\section*{The weakest layer of a GaN/AlN stack: critical fields from vertical breakdown voltages}

\subsection*{Problem}

A GaN channel layer of thickness $t_G$ lies on an AlN buffer of thickness $t_A$. The stack is held between a planar electrode on the GaN and a conducting substrate under the AlN, and the voltage $V$ of the upper electrode against the substrate is raised from zero. The coordinate $z$ is parallel to the $c$ axis and runs from the upper electrode to the substrate. The $z$ component of the electric field is $F$, the vacuum permittivity is $\varepsilon_0$ and the elementary charge is $q$. The model has four premises.

\begin{enumerate}
\item The layers are laterally uniform and unbounded, and the electrodes have no contact potential difference, so that $V=\int F\,dz$.
\item Each layer $i$ is an insulator without space charge. Its displacement is $D=\varepsilon_0\varepsilon_iF+P_i$, with a constant relative permittivity $\varepsilon_i$ and a constant built-in polarisation $P_i$.
\item The channel holds no mobile electrons, and fixed charge at each internal interface compensates the step in polarisation, so that the net sheet charge is zero.
\item Each material has a critical field $E_i$ that is independent of thickness and of the neighbouring layers. First breakdown occurs at the lowest voltage $V_B$ at which $|F|=E_i$ in some layer.
\end{enumerate}

The static permittivities along $c$ are the compiled values $\varepsilon_G=10.4$ for GaN (Ioffe Institute) and $\varepsilon_A=9.21$ for AlN (Feneberg 2013). The following readings of $V_B$ were made up for this exercise and are rounded to 10~V, so the parameters inferred from them belong to the model and are not material data. Sample 0 is a reference without GaN.

\begin{center}
\begin{tabular}{cccc}
\hline
Sample $k$ & $t_{G,k}$ ($\mu$m) & $t_{A,k}$ ($\mu$m) & $V_k$ (V)\\
\hline
0 & 0 & 2.0 & 1880\\
1 & 0.3 & 2.0 & 830\\
2 & 0.3 & 4.0 & 1530\\
3 & 0.8 & 3.0 & 1350\\
4 & 1.5 & 2.0 & 1190\\
5 & 1.5 & 4.0 & 1930\\
\hline
\end{tabular}
\end{center}

Each reading has a Gaussian error $e_k$ of standard deviation $u_V=15$~V, rounding included. All GaN thicknesses share one scale error and all AlN thicknesses share another, each with an assumed relative standard deviation $u_t=2\,\%$. Each permittivity has an assumed relative standard deviation $u_\varepsilon=2\,\%$. All these errors have zero mean and are mutually independent. They are to be propagated to first order, and $\pm$ denotes one standard deviation.

\begin{enumerate}
\item[(a)] Derive $V_B$ for any number of layers.
\item[(b)] Find the combination of critical fields that samples 1 to 5 determine, and test the fit.
\item[(c)] Identify the weakest layer and infer $E_G$ and $E_A$.
\item[(d)] Carry all errors through to these results.
\item[(e)] Drop the compensation in premise 3 and infer the net interface charge.
\item[(f)] Predict $V_B$ and its uncertainty for $t_G^*=0.5\,\mu$m and $t_A^*=5.0\,\mu$m under premises 1 to 4, with the same thickness scale errors.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) The breakdown voltage}

Without space charge, Gauss's law gives $dD/dz=0$ inside a layer, so the field has a constant value $F_i$ there. Number the layers in the direction of increasing $z$. At an interface with the fixed sheet charge $\sigma_f$ the displacement jumps by $D_{i+1}-D_i=\sigma_f$, which gives
\begin{equation}
\varepsilon_0\left(\varepsilon_{i+1}F_{i+1}-\varepsilon_iF_i\right)=\sigma_f+P_i-P_{i+1}\equiv\sigma .
\label{eq:jump}
\end{equation}
By premise 3 the net charge $\sigma$ vanishes, and the product $\varepsilon_iF_i$ is the same in all layers. Taking this product out of the sum $V=\sum_jF_jt_j$ yields
\begin{equation}
F_i=\frac{V}{\varepsilon_i s},\qquad s=\sum_j\frac{t_j}{\varepsilon_j}.
\label{eq:field}
\end{equation}
Layer $i$ would therefore reach its critical field at $V=\varepsilon_iE_is$. First breakdown occurs at the lowest of these voltages:
\begin{equation}
\boxed{V_B=Ks=\min_i(\varepsilon_iE_i)\sum_j\frac{t_j}{\varepsilon_j}},\qquad K\equiv\min_i(\varepsilon_iE_i).
\label{eq:VB}
\end{equation}
The weakest layer is the one with the smallest product $\varepsilon_iE_i$. The thicknesses do not enter this choice, because $s$ is common to all layers. Since $K/\varepsilon_j\le E_j$ for every $j$,
\begin{equation}
V_B\le\sum_jE_jt_j ,
\label{eq:bound}
\end{equation}
with equality when all the products $\varepsilon_jE_j$ are equal.

\subsubsection*{(b) What the two-layer samples determine}

For sample $k$ put $s_k=t_{G,k}/\varepsilon_G+t_{A,k}/\varepsilon_A$. From here on, sums over $k$ run from 1 to 5. Equation~\eqref{eq:VB} is a straight line through the origin in the variables $s_k$ and $V_k$, and the critical fields enter it through the single slope $K$. With thicknesses and permittivities held at their stated values, the least-squares estimate minimises
\begin{equation}
\chi^2(K)=\frac{1}{u_V^2}\sum_k(V_k-Ks_k)^2 .
\end{equation}
Setting $d\chi^2/dK=0$ gives an estimate that is linear in the readings. Its error is $\sum_ks_ke_k/\sum_ks_k^2$, and the variances of the independent terms add, so that
\begin{equation}
\hat K=\frac{\sum_ks_kV_k}{\sum_ks_k^2},\qquad u_K=\frac{u_V}{\sqrt{\sum_ks_k^2}} .
\label{eq:K}
\end{equation}
The sums are $\sum_ks_k^2=0.9025\,\mu\mathrm{m}^2$ and $\sum_ks_kV_k=3003\,\mathrm{V}\,\mu\mathrm{m}$. With the reading errors as the sole source of uncertainty,
\begin{equation}
\hat K=(33.28\pm0.16)\ \mathrm{MV/cm}.
\end{equation}

\begin{center}
\begin{tabular}{cccc}
\hline
$k$ & $s_k$ ($\mu$m) & $\hat Ks_k$ (V) & $V_k-\hat Ks_k$ (V)\\
\hline
1 & 0.2460 & 819 & 11.4\\
2 & 0.4632 & 1541 & -11.2\\
3 & 0.4027 & 1340 & 10.1\\
4 & 0.3614 & 1203 & -12.5\\
5 & 0.5785 & 1925 & 4.9\\
\hline
\end{tabular}
\end{center}

For five independent Gaussian errors and one linear parameter, the minimum of $\chi^2$ follows the chi-squared distribution with four degrees of freedom, which has mean 4 and standard deviation $\sqrt8$. The residuals give $\chi^2=2.40$, within one standard deviation of the mean, so the readings are consistent with Eq.~\eqref{eq:VB}.

The definition of $K$ translates the fitted slope into
\begin{equation}
E_G\ge\frac{\hat K}{\varepsilon_G}=3.20\ \mathrm{MV/cm},\qquad
E_A\ge\frac{\hat K}{\varepsilon_A}=3.61\ \mathrm{MV/cm},
\end{equation}
with equality in at least one of the two. Every pair $(E_G,E_A)$ that meets these conditions produces the same five voltages. Samples 1 to 5 thus cannot tell which layer breaks down first, and further two-layer samples of other thicknesses cannot tell it either.

\subsubsection*{(c) The weakest layer and the two critical fields}

For the single layer of sample 0, Eq.~\eqref{eq:VB} reduces to $V_B=E_At_{A,0}$, so
\begin{equation}
\hat E_A=\frac{V_0}{t_{A,0}}=9.40\ \mathrm{MV/cm}.
\label{eq:EA}
\end{equation}
Define the margin of the buffer as $M=\varepsilon_AE_A/K$. It equals 1 if AlN is the weakest layer and exceeds 1 otherwise. The data give $\varepsilon_A\hat E_A=86.6$~MV/cm and $\hat M=2.60$. The minimum in Eq.~\eqref{eq:VB} therefore belongs to the GaN channel, and
\begin{equation}
\hat E_G=\frac{\hat K}{\varepsilon_G}=3.20\ \mathrm{MV/cm}.
\label{eq:EG}
\end{equation}
At first breakdown the field in the buffer is $K/\varepsilon_A=E_A/M$, or 38\,\% of its critical field.

With $r=\varepsilon_G/\varepsilon_A=1.129$, the ratio of $V_B$ to the breakdown voltage of the same buffer without GaN is
\begin{equation}
\frac{V_B}{E_At_A}=\frac{1}{M}\left(1+\frac{t_G}{rt_A}\right).
\label{eq:ratio}
\end{equation}
Adding the channel lowers the first-breakdown voltage whenever $0<t_G<(M-1)rt_A$, although it makes the stack thicker. Sample 1 meets this condition and has the same buffer as sample 0. For this pair Eq.~\eqref{eq:ratio} gives 0.435, and the ratio of the readings is 0.441.

The relative breakdown voltage $V_B/(E_At_A)$ is plotted against $t_G/t_A$ for $M=2.60$ and $r=1.129$, together with the five readings and the bound of Eq.~\eqref{eq:bound}. The readings follow the line of Eq.~\eqref{eq:ratio}, far below the bound and below the value 1 of the buffer alone. In the model even a very thin channel lowers the ratio to $1/M=0.38$, and the stack regains the breakdown voltage of the bare buffer only at $t_G/t_A=(M-1)r=1.81$.

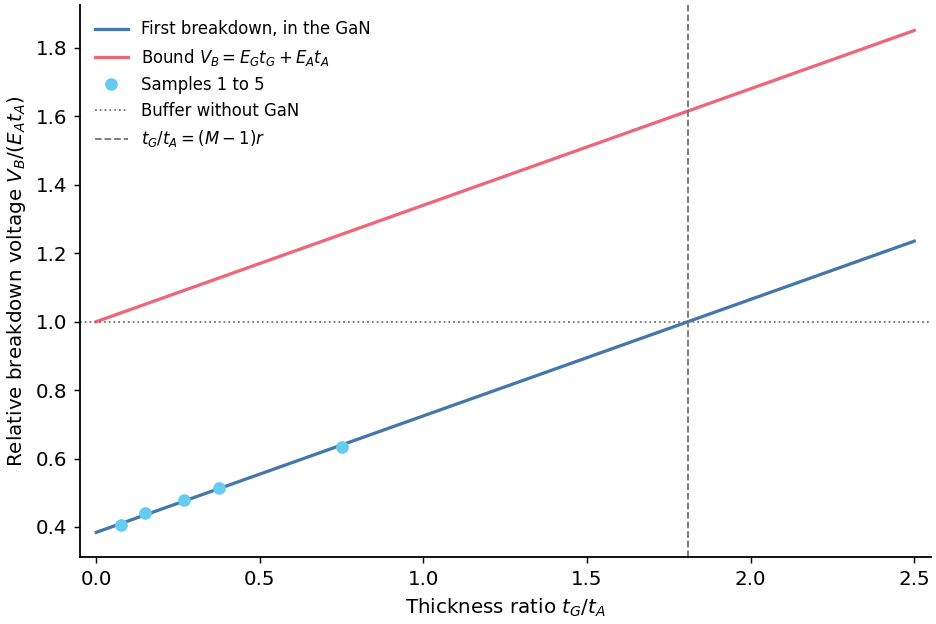

\subsubsection*{(d) Propagation of the errors}

Introduce the length $\ell_k=\varepsilon_Gs_k=t_{G,k}+rt_{A,k}$. Equations~\eqref{eq:K} and \eqref{eq:EG} combine to
\begin{equation}
\hat E_G=\frac{\sum_k\ell_kV_k}{\sum_k\ell_k^2},
\label{eq:est}
\end{equation}
so the permittivities affect $\hat E_G$ through their ratio $r$. Let each value used in the analysis be the true value times $1+\delta$, with $\delta_G$ and $\delta_A$ for the two thickness scales and $\delta_{\varepsilon G}$ and $\delta_{\varepsilon A}$ for the permittivities. The relative error of $r$ is $\delta_r=\delta_{\varepsilon G}-\delta_{\varepsilon A}$, with variance $2u_\varepsilon^2$. The lengths then have the errors
\begin{equation}
\delta\ell_k=t_{G,k}\,\delta_G+rt_{A,k}\,(\delta_A+\delta_r).
\end{equation}
Differentiating Eq.~\eqref{eq:est} gives
\begin{equation}
\delta\hat E_G=\frac{\sum_k\ell_ke_k+\sum_k(V_k-2\hat E_G\ell_k)\,\delta\ell_k}{\sum_k\ell_k^2}.
\end{equation}
To first order the coefficients are taken at the error-free data, where $V_k=E_G\ell_k$ and $\hat E_G=E_G$. The bracket becomes $-E_G\ell_k$, and
\begin{equation}
\frac{\delta\hat E_G}{E_G}=\xi-(1-w)\,\delta_G-w\,(\delta_A+\delta_r),
\label{eq:dEG}
\end{equation}
where
\begin{equation}
\xi=\frac{\sum_k\ell_ke_k}{E_G\sum_k\ell_k^2},\qquad
w=\frac{r\sum_k\ell_kt_{A,k}}{\sum_k\ell_k^2}=0.793.
\label{eq:w}
\end{equation}
The reading term $\xi$ has the standard deviation $u_\xi=u_K/K$. By Eq.~\eqref{eq:field}, the fraction of the voltage that drops across the buffer is $rt_{A,k}/\ell_k$, and $w$ is the mean of this fraction with the weights $\ell_k^2$. The four independent contributions to the relative uncertainty of $\hat E_G$ are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Source & Contribution & Value (\%)\\
\hline
Voltage readings & $u_\xi$ & 0.47\\
GaN thickness scale & $(1-w)u_t$ & 0.41\\
AlN thickness scale & $wu_t$ & 1.59\\
Permittivity ratio & $\sqrt2\,wu_\varepsilon$ & 2.24\\
\hline
Root of the sum of squares & & 2.82\\
\hline
\end{tabular}
\end{center}

The permittivity ratio contributes most. Repeating the five readings $N$ times with independent errors divides $u_\xi$ by $\sqrt N$ and leaves the other three entries unchanged, so the total tends to 2.78\,\% as $N$ grows.

For the reference sample, Eq.~\eqref{eq:EA} gives
\begin{equation}
\frac{\delta\hat E_A}{E_A}=\frac{e_0}{V_0}-\delta_A ,
\label{eq:dEA}
\end{equation}
with the standard deviation $\sqrt{(u_V/V_0)^2+u_t^2}=2.15\,\%$. The critical fields of the model are thus
\begin{equation}
\boxed{\begin{aligned}
E_G&=(3.20\pm0.09)\ \mathrm{MV/cm},\\
E_A&=(9.40\pm0.20)\ \mathrm{MV/cm}.
\end{aligned}}
\end{equation}

The errors of the three factors in $\hat M=\hat E_A/(r\hat E_G)$ are correlated through $\delta_A$ and $\delta_r$, so they must be combined before squaring. Subtracting $\delta_r$ and Eq.~\eqref{eq:dEG} from Eq.~\eqref{eq:dEA} leaves
\begin{equation}
\frac{\delta\hat M}{M}=\frac{e_0}{V_0}-\xi-(1-w)\,\eta,\qquad \eta\equiv\delta_A+\delta_r-\delta_G .
\end{equation}
The combination $\eta$ has the standard deviation $u_\eta=\sqrt{2u_t^2+2u_\varepsilon^2}=4.0\,\%$ and is independent of the reading errors. Hence
\begin{equation}
\frac{u_M}{M}=\sqrt{\frac{u_V^2}{V_0^2}+u_\xi^2+(1-w)^2u_\eta^2}=1.24\,\% ,
\end{equation}
which is smaller than the relative uncertainty of either critical field. The margin $M=2.60\pm0.03$ exceeds 1 by more than ten standard deviations, so the identification of GaN as the weakest layer holds within the stated errors.

\subsubsection*{(e) The net interface charge}

Let the GaN/AlN interface carry a net charge $\sigma$ that is the same in all five stacks and independent of $V$. Take it small enough that $|F|$ is below the critical field in both layers at $V=0$. Equation~\eqref{eq:jump} and $V=F_Gt_G+F_At_A$ give
\begin{equation}
\varepsilon_GF_G=\frac1s\left(V-\frac{\sigma t_A}{\varepsilon_0\varepsilon_A}\right),\qquad
\varepsilon_AF_A=\varepsilon_GF_G+\frac{\sigma}{\varepsilon_0}.
\end{equation}
Both fields rise with $V$, so first breakdown occurs when $F_G=E_G$ or $F_A=E_A$. Call the fields at that voltage $a$ in the GaN and $b$ in the AlN. They obey
\begin{equation}
\varepsilon_Ga=\min\left(\varepsilon_GE_G,\ \varepsilon_AE_A-\frac{\sigma}{\varepsilon_0}\right),\qquad
\sigma=\varepsilon_0(\varepsilon_Ab-\varepsilon_Ga).
\label{eq:ab}
\end{equation}
Neither relation contains a thickness, so the readings follow the linear law $V_B=at_G+bt_A$ with two parameters common to all five samples.

Define $S_{mn}=\sum_kt_{m,k}t_{n,k}$ and $Y_m=\sum_kt_{m,k}V_k$, where $m$ and $n$ stand for $G$ or $A$. The least-squares conditions are $S_{GG}a+S_{GA}b=Y_G$ and $S_{GA}a+S_{AA}b=Y_A$, with the solution
\begin{equation}
\hat a=\frac{S_{AA}Y_G-S_{GA}Y_A}{\Delta},\qquad
\hat b=\frac{S_{GG}Y_A-S_{GA}Y_G}{\Delta},
\end{equation}
where $\Delta=S_{GG}S_{AA}-S_{GA}^2$. By the Cauchy--Schwarz inequality, $\Delta$ is positive unless all samples have the same ratio $t_G/t_A$. Separating the charge from the critical field therefore requires different thickness ratios, which the samples have.

The errors of $Y_m$ and $Y_n$ have the covariance $u_V^2S_{mn}$. Since the estimates are $S^{-1}Y$, their covariance matrix is $S^{-1}(u_V^2S)S^{-1}=u_V^2S^{-1}$, that is,
\begin{equation}
u_a^2=\frac{u_V^2S_{AA}}{\Delta},\qquad u_b^2=\frac{u_V^2S_{GG}}{\Delta},\qquad
\operatorname{cov}(\hat a,\hat b)=-\frac{u_V^2S_{GA}}{\Delta}.
\label{eq:cov}
\end{equation}
The sums $S_{GG}$, $S_{GA}$ and $S_{AA}$ are 5.32, 13.20 and 49.00~$\mu\mathrm{m}^2$, and $Y_G$ and $Y_A$ are 6468 and 21930~$\mathrm{V}\,\mu\mathrm{m}$. With the reading errors,
\begin{equation}
\hat a=(3.18\pm0.11)\ \mathrm{MV/cm},\qquad
\hat b=(3.62\pm0.04)\ \mathrm{MV/cm}.
\end{equation}
Sample 0 has no internal interface, so its value of $E_A$ stands. Because $\hat b$ is less than half of $\hat E_A$, the buffer is below its critical field, and $a=E_G$.

The second relation in Eq.~\eqref{eq:ab} gives $\hat\sigma/q=1.7 \times 10^{11}\,\mathrm{cm}^{-2}$. By Eq.~\eqref{eq:cov}, the readings contribute to $\hat\sigma$ the variance
\begin{equation}
u_{\sigma,V}^2=\frac{\varepsilon_0^2u_V^2}{\Delta}\left(\varepsilon_A^2S_{GG}+2\varepsilon_A\varepsilon_GS_{GA}+\varepsilon_G^2S_{AA}\right).
\end{equation}
A thickness scale error divides the corresponding fitted field by $1+\delta_G$ or $1+\delta_A$ and leaves the other unchanged. The scale and permittivity errors therefore add
\begin{equation}
\delta\hat\sigma=\varepsilon_0\left[\varepsilon_Ab\,(\delta_{\varepsilon A}-\delta_A)-\varepsilon_Ga\,(\delta_{\varepsilon G}-\delta_G)\right].
\end{equation}
Under the hypothesis $\sigma=0$, both $\varepsilon_Ab$ and $\varepsilon_Ga$ equal $K$, and this error is $-\varepsilon_0K\eta$. The two contributions are $u_{\sigma,V}/q=8.1 \times 10^{11}\,\mathrm{cm}^{-2}$ and $\varepsilon_0Ku_\eta/q=7.4 \times 10^{11}\,\mathrm{cm}^{-2}$, and they add in quadrature to $1.1 \times 10^{12}\,\mathrm{cm}^{-2}$. The fitted charge lies within one standard deviation of zero, so the data are consistent with premise 3.

Without that premise the critical field of the channel is $\hat a$, which contains no permittivity and has the total variance $u_a^2+a^2u_t^2$. This gives $E_G=(3.18\pm0.13)$~MV/cm, with a larger uncertainty than in part (d).

The effect of an overlooked charge follows from Eq.~\eqref{eq:ab}. With GaN as the weakest layer, the error-free voltages are $V_k=E_G\ell_k+\sigma t_{A,k}/(\varepsilon_0\varepsilon_A)$. Inserting them into Eq.~\eqref{eq:est} and using Eq.~\eqref{eq:w} gives
\begin{equation}
\hat E_G=E_G+\frac{w\,\sigma}{\varepsilon_0\varepsilon_G}.
\end{equation}
For the chosen polarity, an overlooked positive charge makes the one-parameter fit overestimate $E_G$. For $\sigma=\hat\sigma$ the shift is 0.023~MV/cm, which equals the difference $\hat E_G-\hat a$ between the two fits.

\subsubsection*{(f) Prediction for a thicker buffer}

With $\sigma=0$, the new stack has $\ell^*=t_G^*+rt_A^*=6.146\,\mu$m and the predicted voltage $V_B^*=\hat E_G\ell^*$. The fraction of this voltage across its buffer is $w^*=rt_A^*/\ell^*=0.919$. Its length has the relative error $(1-w^*)\delta_G+w^*(\delta_A+\delta_r)$, and adding Eq.~\eqref{eq:dEG} gives
\begin{equation}
\frac{\delta V_B^*}{V_B^*}=\xi+(w^*-w)\,\eta .
\end{equation}
The relative standard deviation is $\sqrt{u_\xi^2+(w^*-w)^2u_\eta^2}=0.69\,\%$, so
\begin{equation}
\boxed{V_B^*=(1966\pm14)\ \mathrm{V}.}
\end{equation}
This relative uncertainty is less than a third of that of $\hat E_G$. The scale and permittivity errors enter $\hat E_G$ and $\ell^*$ with opposite signs, and they cancel to first order for a stack with $w^*=w$.

The prediction is less than half of the bound in Eq.~\eqref{eq:bound}, which is $\hat E_Gt_G^*+\hat E_At_A^*=4860$~V. Added buffer thickness raises $V_B$ at the rate $K/\varepsilon_A=rE_G=361\,\mathrm{V}/\mu\mathrm{m}$, which is set by the critical field of the channel. By Eq.~\eqref{eq:VB}, a higher $E_A$ leaves $V_B$ unchanged, whereas a higher $E_G$ raises it in proportion until $E_G$ has grown by the factor $M$ and both layers reach their critical fields together.